\section*{Height limit of a wide float zone}

\paragraph{Conventions and premises.}
The crystal stands below the molten zone, the feed rod above it. The height $z$ is measured upwards from the crystal edge, $x$ outwards from the same edge. The melt lies on the side of smaller $x$. The arc length $s$ of the melt surface starts at the crystal edge and runs upwards. The angle $\theta$ is taken from the outward horizontal to the tangent, counted positive when the tangent turns upwards:
\begin{equation}
\frac{dx}{ds}=\cos\theta,\qquad \frac{dz}{ds}=\sin\theta .
\label{tangent}
\end{equation}
Premises used throughout:
\begin{itemize}
\item The melt is at rest, with uniform density $\rho$ and surface tension $\gamma$. The gas pressure is uniform, and there is no magnetic pressure.
\item The meniscus is planar: it is curved in the $x$--$z$ plane and straight in the third direction. This is the model of a wide zone.
\item The surface is vertical at the crystal edge: $\theta=\pi/2$ at $s=0$.
\item Crystal and feed have equal radii, so the surface ends at the feed with $x=0$.
\item The surface rises all the way, $0<\theta<\pi$ below the feed. At the feed it may become horizontal, $\theta=0$, but may not turn further.
\end{itemize}
The zone height $h$ is the value of $z$ at the feed.

\subsection*{Problem 1. Pressure balance and length scale}
The melt pressure at the crystal edge exceeds the gas pressure by $\Delta p_0$. Find the equation for $\theta(s)$ and write it without dimensions.

\paragraph{Solution.}
At rest, the excess pressure at height $z$ is $\Delta p_0-\rho g z$. Going up the surface, the melt is on the left. Where $\theta$ grows with $s$, the curve turns left and its centre of curvature is on the melt side. The Young--Laplace law then requires a higher pressure in the melt, so
\begin{equation}
\gamma\,\frac{d\theta}{ds}=\Delta p_0-\rho g z .
\label{laplace}
\end{equation}
Define
\begin{equation}
a=\sqrt{\frac{\gamma}{\rho g}},\quad Z=\frac{z}{a},\quad X=\frac{x}{a},\quad S=\frac{s}{a},\quad p=\frac{\Delta p_0}{\rho g a}.
\label{scales}
\end{equation}
Division of \eqref{laplace} by $\rho g a$ gives
\begin{equation}
\frac{d\theta}{dS}=p-Z .
\label{ode}
\end{equation}
One parameter, $p$, is left. It is also the scaled height at which melt and gas pressures are equal.

\subsection*{Problem 2. Slope as a function of height}
Integrate \eqref{ode} once, and express the sideways displacement $X$ as an integral over height.

\paragraph{Solution.}
Since $dZ/dS=\sin\theta$,
\begin{equation}
\frac{d\cos\theta}{dZ}=-\sin\theta\,\frac{d\theta}{dZ}=-\frac{d\theta}{dS}=Z-p .
\end{equation}
With $\cos\theta=0$ at $Z=0$,
\begin{equation}
\cos\theta=u(Z),\qquad u(Z)=\frac{Z^2}{2}-pZ .
\label{slope}
\end{equation}
For $0<\theta<\pi$ the sine is positive, $\sin\theta=\sqrt{1-u^2}$. From \eqref{tangent}, $dX/dZ=\cos\theta/\sin\theta$, hence
\begin{equation}
X(Z)=\int_0^Z f\bigl(u(Z')\bigr)\,dZ',\qquad f(u)=\frac{u}{\sqrt{1-u^2}} .
\label{displacement}
\end{equation}
The function $f$ has the sign of $u$ and increases with $u$, because $f'(u)=(1-u^2)^{-3/2}>0$.

\subsection*{Problem 3. Admissible edge pressures}
Show that a surface can reach the feed at $X=0$ only if $0<p<\sqrt2$. For such $p$, find the greatest height to which the surface can rise.

\paragraph{Solution.}
\emph{Case $p\le0$.} Then $u>0$ for every $Z>0$. The displacement \eqref{displacement} is positive and grows, so the surface does not return to $X=0$.

\emph{Case $p\ge\sqrt2$.} The slope function reaches $u=-1$ at
\begin{equation}
Z_1=p-\sqrt{p^2-2}\le p .
\end{equation}
Up to there $u<0$, so $X<0$. At $Z_1$ the tangent is horizontal and points inwards, and the rise ends. The feed edge is not reached.

\emph{Case $0<p<\sqrt2$.} The minimum of $u$ lies at $Z=p$ and equals $-p^2/2>-1$, so the surface does not become horizontal on the inward side. It can rise until $u=1$, that is $\theta=0$. The positive root of $Z^2/2-pZ=1$ is
\begin{equation}
Z_t(p)=p+\sqrt{p^2+2} .
\label{ceiling}
\end{equation}
This ceiling increases with $p$. A high zone therefore calls for a high edge pressure; the next problem shows what restricts it.

\subsection*{Problem 4. The joining condition}
Show that equal radii can be joined for $0<p\le p_*$, where $p_*$ is the single root of $X(Z_t)=0$. Deduce the greatest scaled height.

\paragraph{Solution.}
For $0<p<\sqrt2$, $u$ is negative for $0<Z<2p$ and positive for $2p<Z\le Z_t$. By \eqref{displacement}, $X$ first falls from zero to its minimum at $Z=2p$, then increases up to $Z_t$. It returns to zero within the permitted range if and only if
\begin{equation}
X_t(p)\equiv X(Z_t)\ge0 .
\label{criterion}
\end{equation}
To see how $X_t$ depends on $p$, put $t=Z-p$, so that $u=(t^2-p^2)/2$. The part $-p<t<p$ is even in $t$. On the part $t>p$ use $u$ as the variable, with $dt=du/\sqrt{2u+p^2}$, and then $u=\cos\theta$:
\begin{equation}
X_t(p)=2\int_0^p f\!\left(\frac{t^2-p^2}{2}\right)dt
+\int_0^{\pi/2}\frac{\cos\theta\,d\theta}{\sqrt{2\cos\theta+p^2}} .
\label{split}
\end{equation}
When $p$ grows, the first integrand becomes more negative at each $t$, and its range gains a further part with negative integrand. The second integral decreases as well. Thus $X_t$ falls strictly with $p$.

At $p=0$ the first term vanishes and the second is positive. As $p\to\sqrt2$, the first integrand behaves as $-1/t$ near $t=0$, so $X_t\to-\infty$. There is one root $p_*$ between $0$ and $\sqrt2$, and \eqref{criterion} holds for $p\le p_*$.

Each joined surface has $h/a\le Z_t(p)\le Z_t(p_*)$. The last value is attained, since at $p=p_*$ the surface meets the feed edge exactly when it becomes horizontal. Therefore
\begin{equation}
\frac{h_{\max}}{a}=p_*+\sqrt{p_*^2+2},\qquad X_t(p_*)=0 .
\label{limitform}
\end{equation}

\subsection*{Problem 5. A regular form of the integral}
The integrand of \eqref{displacement} diverges at the ceiling, where $u=1$. Remove this by a substitution, and confirm that the resulting profile obeys \eqref{ode}.

\paragraph{Solution.}
Let
\begin{equation}
m=\frac{p^2+2}{4},\qquad Z=p+2\sqrt m\,\cos\varphi .
\label{substitution}
\end{equation}
The ceiling is at $\varphi=0$. The crystal edge, $Z=0$, is at
\begin{equation}
\varphi_c=\arccos\!\left(-\frac{p}{\sqrt{p^2+2}}\right).
\label{phic}
\end{equation}
Insertion into \eqref{slope}, with $p^2=4m-2$, gives
\begin{equation}
u=1-2m\sin^2\varphi .
\end{equation}
With $D=\sqrt{1-m\sin^2\varphi}$ it follows that $1-u=2m\sin^2\varphi$ and $1+u=2D^2$, so
\begin{equation}
\sin\theta=2\sqrt m\,\sin\varphi\,D,\qquad dZ=-2\sqrt m\,\sin\varphi\,d\varphi .
\end{equation}
The factor $\sin\varphi$ cancels in $dX=u\,dZ/\sin\theta$, and
\begin{equation}
X_t(p)=\int_0^{\varphi_c}\frac{1-2m\sin^2\varphi}{\sqrt{1-m\sin^2\varphi}}\,d\varphi .
\label{regular}
\end{equation}
For $p<\sqrt2$ one has $m<1$, so the integrand is finite throughout.

For the confirmation, $dS=dZ/\sin\theta=-d\varphi/D$. Differentiating $\cos\theta=1-2m\sin^2\varphi$ gives $d\theta/d\varphi=2\sqrt m\cos\varphi/D$. Hence
\begin{equation}
\frac{d\theta}{dS}=-2\sqrt m\,\cos\varphi=p-Z ,
\end{equation}
which is \eqref{ode}.

\subsection*{Problem 6. The numerical factor}
Solve $X_t(p)=0$ and state the height limit.

\paragraph{Solution.}
Two trial values bracket the root of \eqref{regular}:
\begin{equation}
X_t(1/2)=0.684,\qquad X_t(5/4)=-1.19 .
\end{equation}
Since $X_t$ falls strictly, the root lies between them. Root finding gives
\begin{equation}
p_*=0.9616 .
\end{equation}
The split form \eqref{split}, solved separately, gives the same root. Equation \eqref{limitform} then yields
\begin{equation}
\boxed{\,h_{\max}=2.67\,\sqrt{\frac{\gamma}{\rho g}}\,}
\label{result}
\end{equation}
under the premises listed at the start.

The joining condition \eqref{criterion} is illustrated by plotting the displacement $X_t(p)$ at the ceiling, from \eqref{regular}, against the scaled edge pressure $p$. The curve falls throughout and crosses zero once, at $p_*=0.9616$. To the left of the crossing $X_t>0$ and equal radii can be joined; to the right the surface becomes horizontal before it has returned to $X=0$.

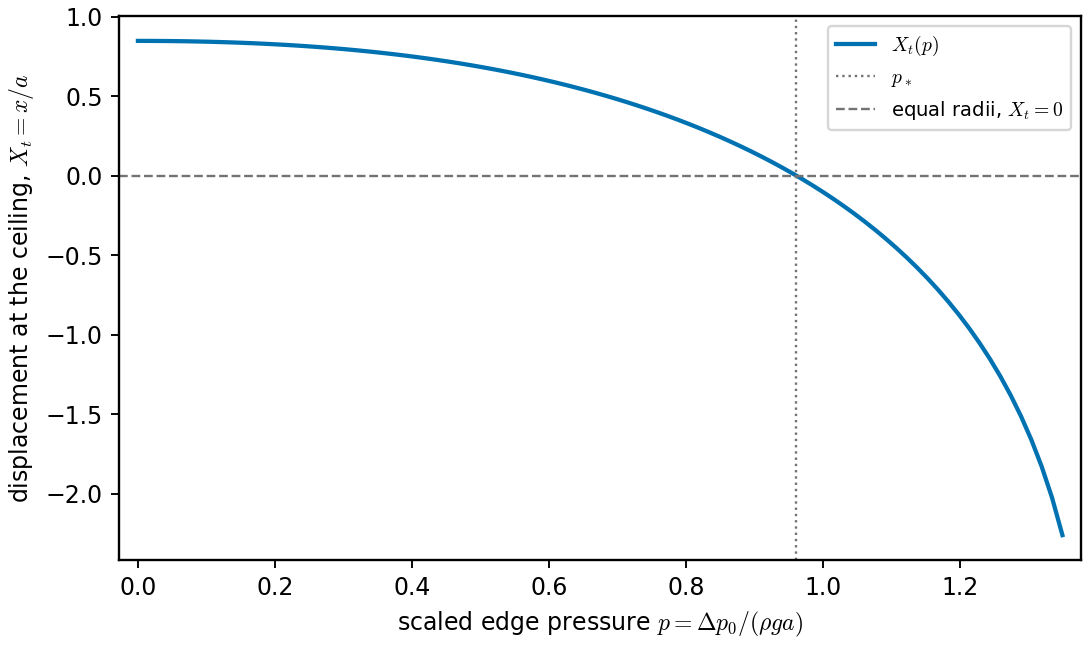

The shape of the limiting surface follows from Problem 4. It bends inwards from the crystal edge, is vertical again at $Z=2p_*$, and then flares outwards to the feed edge. Its greatest inward displacement, in units of $a$, is
\begin{equation}
d=-X(2p_*)=0.643 .
\label{neck}
\end{equation}

\subsection*{Problem 7. Height limit of a wide germanium zone}
A wide germanium zone on Earth is modelled by a melt of assumed surface tension $\gamma=0.6\ \mathrm{N/m}$ and assumed density $\rho=5500\ \mathrm{kg/m^3}$, with $g=9.81\ \mathrm{m/s^2}$. Find the greatest zone height, and the excess pressures at both ends of the limiting surface. By what fraction does the limit change if the surface tension is raised by 10\%?

\paragraph{Solution.}
The length scale \eqref{scales} is
\begin{equation}
a=\sqrt{\frac{\gamma}{\rho g}}=3.33\ \mathrm{mm},
\end{equation}
and \eqref{result} gives
\begin{equation}
h_{\max}=8.91\ \mathrm{mm}.
\end{equation}
The excess pressure at the crystal edge is
\begin{equation}
\Delta p_0=p_*\rho g a=173\ \mathrm{Pa}.
\end{equation}
At the feed the melt pressure is below the gas pressure by
\begin{equation}
\rho g h_{\max}-\Delta p_0=308\ \mathrm{Pa}.
\end{equation}
The narrowest place of the limiting zone is at height $2p_*a=6.41\ \mathrm{mm}$, where the surface is recessed by $d\,a=2.14\ \mathrm{mm}$ from the line joining the two edges.

At fixed $\rho$ and $g$ the limit varies as $\sqrt\gamma$. The stated increase of $\gamma$ raises it by 4.88\%. All these values belong to the model melt with its assumed parameters.

\subsection*{Problem 8. A germanium zone below the limit}
The same model zone is to be run at a height of 7 mm. Find the edge pressure that joins the equal radii, and the angle at which the surface meets the feed.

\paragraph{Solution.}
The scaled height is $H=h/a=2.10$, below the factor in \eqref{result}. The pressure parameter follows from
\begin{equation}
\int_0^H f\!\left(\frac{Z^2}{2}-pZ\right)dZ=0 .
\label{planned}
\end{equation}
At fixed $H$, raising $p$ lowers $u$ at each $Z>0$ and thereby lowers the integral, so \eqref{planned} has at most one root. It is
\begin{equation}
p=0.712,\qquad \Delta p_0=p\rho g a=128\ \mathrm{Pa}.
\end{equation}
The slope relation \eqref{slope} gives the angle at the feed:
\begin{equation}
\theta=\arccos\!\left(\frac{H^2}{2}-pH\right)=45.0^\circ .
\end{equation}
It is positive, so the surface is still rising where it meets the feed. The remaining height up to the limit is 1.91 mm.

\subsection*{Problem 9. The curvature left out for a wide germanium zone}
Both rods of the model germanium zone have the radius $R=50\ \mathrm{mm}$. Bound the capillary pressure due to the curvature around the axis, evaluated on the limiting planar profile, and compare it with the hydrostatic pressure difference across the zone.

\paragraph{Solution.}
For a surface of revolution at distance $r=R+x$ from the axis, the second principal curvature is $\sin\theta/r$. The pressure balance becomes
\begin{equation}
\gamma\left(\frac{d\theta}{ds}+\frac{\sin\theta}{r}\right)=\Delta p_0-\rho g z .
\end{equation}
The planar model omits the second term. On the limiting profile $\sin\theta\le1$ and, by \eqref{neck}, $r\ge R-d\,a$. Hence
\begin{equation}
\frac{\gamma\sin\theta/r}{\rho g h_{\max}}\le
\frac{a^2}{(R-d\,a)\,h_{\max}}=2.6\%.
\end{equation}
At fixed melt properties the bound falls as $R$ grows and tends to zero for $R\to\infty$. In that limit the pressure balance becomes the planar one, and the height limit of the model germanium zone is
\begin{equation}
h_{\max}=2.67\,a=8.91\ \mathrm{mm}.
\end{equation}